Student: I am integrating a density functional over H₂O. The integrand is split into three atom-centred pieces, each piece into radial shells, and each shell carries a Lebedev grid of 302 or 590 directions. Why those sizes, and what do they buy?

Lecturer: Conventions first. For a function f of the unit vector r = (x, y, z), write the spherical mean and the rule that replaces it as

I[f] = (1/4π) ∫ f dΩ,   Q[f] = Σᵢ wᵢ f(rᵢ),

with N distinct nodes rᵢ and nonzero real weights wᵢ. Let P(L) be the polynomials in x, y, z of degree at most L, restricted to the sphere. We use the theorem that P(L) is the direct sum of the spaces H(l) of spherical harmonics with l = 0, …, L. Each H(l) has dimension 2l+1 and is mapped into itself by orthogonal transformations, and P(L) has dimension (L+1)². The rule is called exact to degree L if Q[f] = I[f] for every f in P(L).

A rule is invariant under a point group G, a finite group of orthogonal matrices, if each g in G permutes the nodes and preserves their weights. For Lebedev grids G is O_h, the 48 matrices that permute x, y, z and change their signs. A harmonic is invariant if f(gr) = f(r) for all g. Write d(l) for the number of independent invariant harmonics in H(l), and E(L) = d(0) + … + d(L). Put K = ⌊L/2⌋, the integer part. When counting points we take L odd, and O(L) means a term bounded by a constant times L.

Student: Before you bring in symmetry, give me something to compare with. How few points could possibly do?

Lecturer: Suppose N < (K+1)². The N linear conditions f(rᵢ) = 0 then have a nonzero real solution f in P(K). Its square lies in P(L), and Q[f²] = 0 while I[f²] > 0. So a rule exact to degree L needs

N ≥ (⌊L/2⌋ + 1)²,   (1)

which is (L+1)²/4 for odd L.

For a rule that works, take L+1 equally spaced, equally weighted azimuths φ and (L+1)/2 Gauss–Legendre nodes in cos θ. The harmonic Y_lm carries the factor exp(imφ), so for 0 < |m| ≤ L both its azimuthal sum and its mean vanish. For m = 0 it is a polynomial of degree l in cos θ, which those Gauss–Legendre nodes integrate for l ≤ L. This product grid has

N = (L+1)²/2.   (2)

Student: And what do you claim for the invariant rules?

Lecturer: Three things. First, Sobolev's theorem: an invariant rule is exact to degree L if and only if it integrates the invariant harmonics with l ≤ L. Second, for O_h,

Σₗ d(l) tˡ = 1/((1 − t⁴)(1 − t⁶)),   |t| < 1.   (3)

Third, matching the number U of free parameters to the number E(L) of equations gives N = (L+1)²/3 + O(L), under a condition on the nodes in mirror planes that each derivation will state.

First derivation: averages, polynomials and orbits

Lecturer: For f in P(L), define the group average

F(r) = (1/|G|) Σ_g f(gr).

An orthogonal transformation preserves dΩ, so each term has the mean of f, and I[F] = I[f]. It also permutes nodes of equal weight, so Q[F] = Q[f]. Therefore

Q[f] − I[f] = Q[F] − I[F].

F is invariant and lies in P(L). Its decomposition into harmonics is unique and G preserves each H(l), so each harmonic component of F is invariant. If the rule integrates the invariant harmonics with l ≤ L, the right side vanishes, and the rule is exact to degree L. The converse holds because those harmonics belong to P(L).

Student: You have changed my integrand. Why should the function on a shell around the oxygen have the symmetry of a cube?

Lecturer: It need not. Write f = F + (f − F). The second part has mean zero, and the rule also returns zero for it, wherever the orbits sit and whatever their weights. The symmetry was required of the rule, and f was arbitrary.

Now we count. An invariant member of P(L) is the restriction of an invariant polynomial of degree at most L, because we can average any polynomial that represents it. The sign changes in O_h make this a polynomial in x², y², z², and the permutations make it symmetric in them. By the fundamental theorem on symmetric polynomials it is a polynomial in

s = x² + y² + z²,   p = x²y² + y²z² + z²x²,   q = x²y²z²,

of degrees 2, 4 and 6, with no term of total degree above L. On the sphere s = 1. So the products pᵃqᵇ with integers a, b ≥ 0 and 4a + 6b ≤ L span the invariant part of P(L).

Student: They span it, but setting s = 1 might have created a relation between p and q. Then you would be overcounting.

Lecturer: The numbers x², y², z² are the roots of τ³ − τ² + pτ − q. Choose a point where they are distinct and positive. They stay distinct and positive, with sum 1, under small independent changes of p and q. So the sphere maps onto a set containing an open piece of the (p, q) plane, and a polynomial vanishing there is zero. The products form a basis.

Raising the degree from l − 1 to l therefore adds one invariant for each solution of 4a + 6b = l, and that number is d(l). Summing t^(4a+6b) over a and b multiplies two geometric series and gives (3). In particular d(l) = 0 for odd l, so an O_h rule exact to an even degree is exact to the next odd degree. That is why we take L odd.

Counting the allowed a for each b gives

E(L) = Σ_b (⌊(K − 3b)/2⌋ + 1),   b = 0, …, ⌊K/3⌋.   (4)

These are the lattice points of a right triangle with legs L/4 and L/6. Unit squares attached to them cover the triangle and overshoot it by a strip of bounded width, so E(L) = L²/48 + O(L).

Student: That counts equations. What are the unknowns?

Lecturer: The nodes fall into orbits of O_h. Each orbit has one weight, plus the coordinates in which its representative can move without changing type:

Representative | Points | Unknowns
(1, 0, 0) | 6 | 1
(1, 1, 1)/√3 | 8 | 1
(1, 1, 0)/√2 | 12 | 1
(x, x, z) or (x, y, 0) | 24 | 2
(x, y, z), general | 48 | 3

Call the numbers of such orbits n₆, n₈, n₁₂, n₂₄ and n₄₈; the first three are 0 or 1. A general orbit spends 16 points per unknown, and comparing each row with that rate gives

N = 16U − 10n₆ − 8n₈ − 4n₁₂ − 8n₂₄ ≤ 16U.

We impose U = E(L).

Student: Then I will beat you. The 24-point orbits spend 12 points per unknown. With those alone I get 12 × L²/48 = L²/4, the leading term of the lower bound.

Lecturer: Your nodes all lie in the nine mirror planes, on which

Δ = xyz(x² − y²)(y² − z²)(z² − x²)

vanishes. The square Δ² is an invariant of degree 18 with positive mean, and your rule returns zero for it. More generally, for L > 18 the functions Δ²pᵃqᵇ with 4a + 6b ≤ L − 18 are independent invariants that vanish on every mirror. They give E(L − 18) equations in which the general orbits are the sole contributors. We require that this subsystem, too, have at least as many unknowns as equations: 3n₄₈ ≥ E(L − 18). Since N ≥ 48n₄₈,

16E(L − 18) ≤ N ≤ 16E(L).   (5)

Both ends equal L²/3 + O(L). Hence N = (L+1)²/3 + O(L).

Student: An O(L) leaves a lot of room. I asked about two particular integers.

Lecturer: For those we choose a layout. Cut the faces of a cube along their diagonals into 24 triangles. Divide each side of each triangle into n equal parts, with n odd, so that each triangle splits into n² small ones. Project the vertices onto the sphere. This fixes the orbit types, and the positions within each type remain unknowns. There are 24n² small triangles and 36n² edges, so Euler's polyhedron formula gives N = 12n² + 2 vertices.

Face centres and corners give n₆ = n₈ = 1. As n is odd, no vertex is the midpoint of a cube edge, so n₁₂ = 0. There are n − 1 orbits of 24 points along half a face diagonal, (n − 1)/2 along half a cube edge, and (n − 1)/2 between a face centre and an edge midpoint. The remaining vertices are general. Thus

n₂₄ = 2(n − 1),
n₄₈ = (N − 14 − 24n₂₄)/48 = (n − 1)(n − 3)/4,
U = 2 + 2n₂₄ + 3n₄₈ = (n + 1)(3n + 1)/4.

Now put L = 6n − 1, so K = 3n − 1, and set j = n − b in (4). The terms become ⌊(3j + 1)/2⌋ for j = 1, …, n. Each is 3j/2, with an extra 1/2 when j is odd, so

E(L) = 3n(n + 1)/4 + (n + 1)/4 = (n + 1)(3n + 1)/4 = U.

For n ≥ 5 the same sum, stopped at j = n − 3, gives E(L − 18) = (n − 3)(3n − 5)/4, which is below 3n₄₈. Both counting conditions are met, with

N = 12n² + 2 = (L+1)²/3 + 2.   (6)

Your grids have the sizes for n = 5 and n = 7.

Student: Show me one case in which the equations are actually solved.

Lecturer: Take n = 1, so L = 5 and N = 14. The invariants are 1 and p. Since z is uniformly distributed on [−1, 1], I[z⁴] = 1/5, and likewise for x and y. The identity 1 = x⁴ + y⁴ + z⁴ + 2p then gives I[p] = 1/5. On the 6-point orbit p = 0, and on the 8-point orbit p = 1/3. The equations for the two weights are

6w₆ + 8w₈ = 1,   8w₈/3 = 1/5,

so w₈ = 3/40 and w₆ = 1/15. These two equations secure all 36 harmonics with l ≤ 5.

Second derivation: spherical tensors and characters

Student: That leaned on a lucky set of polynomials and on a table of orbits. Can you do without both?

Lecturer: Yes, by treating the error as a spherical tensor. Fix l and collect the orthonormal harmonics Y_lm, m = −l, …, l, into a column Y(r). Define the unitary representation D by Y(gr) = D(g)Y(r), and the error column by

e = Q[Y] − I[Y].

Because g permutes nodes of equal weight,

D(g)Q[Y] = Σᵢ wᵢ Y(grᵢ) = Q[Y].

The column I[Y] is zero for l > 0, and D(g) = 1 for l = 0. Hence D(g)e = e for every g in G.

A representation of a finite group is completely reducible, so choose a basis of H(l) in which D consists of irreducible blocks. If the part of e in one block is nonzero, it spans a line on which all of G acts as the identity. By irreducibility that line is the whole block, which is then the trivial representation. So e vanishes in every nontrivial block. The basis functions of the trivial blocks are the invariant harmonics, and the remaining components of e are the errors on them. Thus e = 0 if and only if those errors vanish. Applying this to each l ≤ L proves Sobolev's theorem.

Student: But now you have to find the blocks for every l.

Lecturer: We need just the number of trivial ones. By the orthogonality of characters, it is the group mean of the trace of D(g). A rotation through ψ has eigenvalues exp(imψ), m = −l, …, l, so its trace is

χₗ(ψ) = sin((l + 1/2)ψ)/sin(ψ/2),   χₗ(0) = 2l + 1.

O_h consists of the 24 rotations of the cube and their products with the inversion, which multiplies Y by (−1)ˡ. For odd l the two halves cancel and d(l) = 0. For even l they are equal. The rotations are the identity, 9 half-turns, 8 third-turns and 6 quarter-turns, so

d(l) = [2l + 1 + 9χₗ(π) + 8χₗ(2π/3) + 6χₗ(π/2)]/24.   (7)

Put l = 2k and u = t². For k = 0, 1, 2, … the identity gives 4k + 1 and a half-turn gives 1. A third-turn gives 1, −1, 0 repeated, and a quarter-turn gives (−1)ᵏ. Multiplying by uᵏ and summing,

24 Σₗ d(l) tˡ = (1 + 3u)/(1 − u)² + 9/(1 − u) + 8/(1 + u + u²) + 6/(1 + u).

Over the common denominator (1 − u²)(1 − u³), the four numerators are

1 + 5u + 8u² + 7u³ + 3u⁴,
9 + 9u − 9u³ − 9u⁴,
8 − 8u − 8u² + 8u³,
6 − 6u − 6u³ + 6u⁴.

They add to 24, which proves (3).

For the number of equations, sum the same four sequences over k = 0, …, K, with K = (L − 1)/2. The sums are L(L+1)/2, (L+1)/2, σ₃ and σ₄. Here σ₃ is 1 if 3 divides K, σ₄ is 1 if K is even, and each is 0 otherwise. Inserting them in (7) and doubling,

48E(L) = (L+1)² + 8(L+1) + 16σ₃ + 12σ₄.   (8)

Student: For the unknowns you will have to go back to the orbits.

Lecturer: Characters count those too. A small change of node i consists of a weight change δwᵢ and a tangential displacement δrᵢ. Combine them into one three-dimensional vector vᵢ = δwᵢ rᵢ + δrᵢ. The element g sends vᵢ to the vector gvᵢ at the node grᵢ. This is a representation of dimension 3N, and its fixed vectors are the changes that keep the rule invariant. Nodes moved by g contribute nothing to the trace, and each node left in place contributes tr g. If g leaves N_g nodes in place,

U = (1/48) Σ_g N_g tr g.

The identity contributes 3N. The inversion times a half-turn is a mirror reflection, with trace 1. The nine mirrors together contribute M, the number of nodes on mirrors, each counted once for every mirror it lies on. The other 15 improper elements have no eigenvalue +1 and fix no node.

A rotation other than the identity fixes the two ends of its axis, and its trace 1 + 2 cos ψ is −1, 0 or 1 for a half-turn, third-turn or quarter-turn. If the six points on the coordinate axes are nodes, the six quarter-turns and three half-turns about those axes contribute 12 − 6 = 6. If the twelve points of type (1, 1, 0)/√2 are nodes, the other six half-turns contribute −12. With n₆ and n₁₂ equal to 1 or 0 as these points are present or absent,

48U = 3N + M + 6n₆ − 12n₁₂.   (9)

Setting U = E(L) in (8) and (9) gives

3N = (L+1)² + [8(L+1) − M] + 16σ₃ + 12σ₄ − 6n₆ + 12n₁₂.   (10)

The last four terms are bounded. Provided M = O(L), we obtain N = (L+1)²/3 + O(L). The leading term comes from the identity element: (L+1)² harmonics against three parameters per node, with the order of the group cancelling.

Student: And my two integers?

Lecturer: Take L + 1 = 6n with n odd. Then K = 3n − 1 is even and not divisible by 3, so σ₃ = 0 and σ₄ = 1. Choose n₆ = 1 and n₁₂ = 0, and choose M = 8(L+1) so that the bracket in (10) vanishes. Then 3N = (L+1)² + 6, which is (6).

As a cross-check, a node in an orbit of 6, 8 or 24 points lies on 4, 3 or 1 mirrors. The cube layout therefore has M = 24 + 24 + 24 × 2(n − 1) = 48n, and this equals 8(L+1).

The two grids for H₂O

Student: Put in the numbers.

Lecturer: From (1), (2), (4) and (6):

Quantity | n = 5 | n = 7
Degree L | 29 | 41
Harmonics, (L+1)² | 900 | 1764
Equations, E(L) | 24 | 44
Orbits of 24 points | 8 | 12
Orbits of 48 points | 2 | 6
Unknowns, U | 24 | 44
Points, N | 302 | 590
Product grid | 450 | 882
Lower bound | 225 | 441

Take a model grid with an assumed 75 radial shells on each of the three atoms and the same angular rule on every shell. It has 67950 or 132750 points. Product grids of the same degrees need 101250 or 198450, so the saving is 32.9 or 33.1 percent.

The degree L is varied in the figure, which shows the points per shell for the product grid (2), the cube layout (6) and the lower bound (1); the curves are drawn continuously, although we use (1) and (2) for odd L and (6) for L = 6n − 1 with n odd. Your grids of 302 and 590 points are marked on the middle curve, at L = 29 and 41. As L grows, that curve approaches 2/3 of the product grid and 4/3 of the lower bound, so the saving tends to one third.

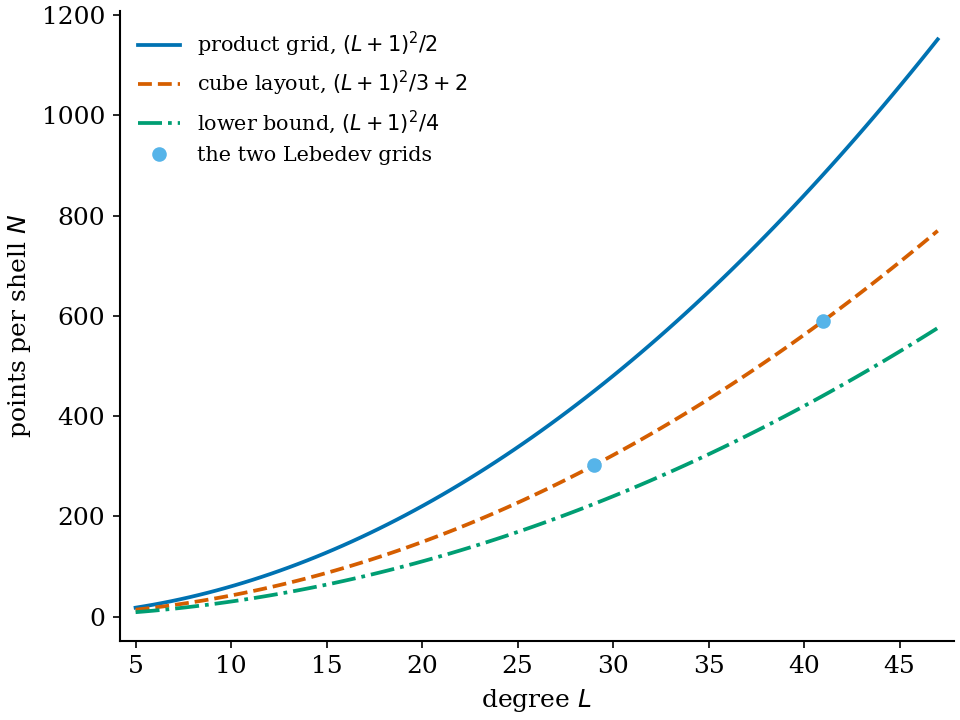

A solution of the equations integrates, on each shell, every harmonic component with l ≤ L. It also gives the Gaunt coupling integral of three harmonics whenever l₁ + l₂ + l₃ ≤ L, since their product lies in P(L). The first conditions left unimposed have l = L + 1, where (7) gives 3 invariant harmonics for the smaller grid and 4 for the larger.

What each route assumes

Student: Now separate what you proved from what you chose.

Lecturer: Both routes assume a finite orthogonal group, invariant nodes and weights, the uniform measure on the sphere and the decomposition of P(L) into harmonics. Neither uses positive weights or any symmetry of the integrand. Under these premises Sobolev's theorem and (3) are proved. The comparisons (1) and (2) use no point group.

The first route uses group averaging and the theorem on symmetric polynomials, which applies because O_h consists of all permutations and sign changes. It yields the equations explicitly, as Q[pᵃqᵇ] = I[pᵃqᵇ]. For the size it assumes U = E(L) and 3n₄₈ ≥ E(L − 18), and for (6) it chooses the cube layout.

The second route uses complete reducibility, the orthogonality of characters and the axes and angles of the group elements. It yields dimensions without constructing a basis. For the size it assumes U = E(L) and M = O(L), and for (6) it chooses L + 1 = 6n with n odd, n₆ = 1, n₁₂ = 0 and M = 8(L+1).

Student: Both assume U = E(L), but the equations are nonlinear in the positions. Does equality guarantee a solution?

Lecturer: It does not. For L = 7 the invariants are 1, p and q. The 6-point orbit and one orbit of type (x, y, 0) supply three unknowns, yet q vanishes on all those nodes while I[q] > 0. So (1) is a proved bound, whereas (L+1)²/3 + O(L) is the size at which unknowns and equations balance. That rules with 302 and 590 points reach degrees 29 and 41 rests on one further premise: that their 24 and 44 equations have a real solution with the nodes on the sphere. Given such a solution, Sobolev's theorem extends it to all 900 or 1764 harmonics.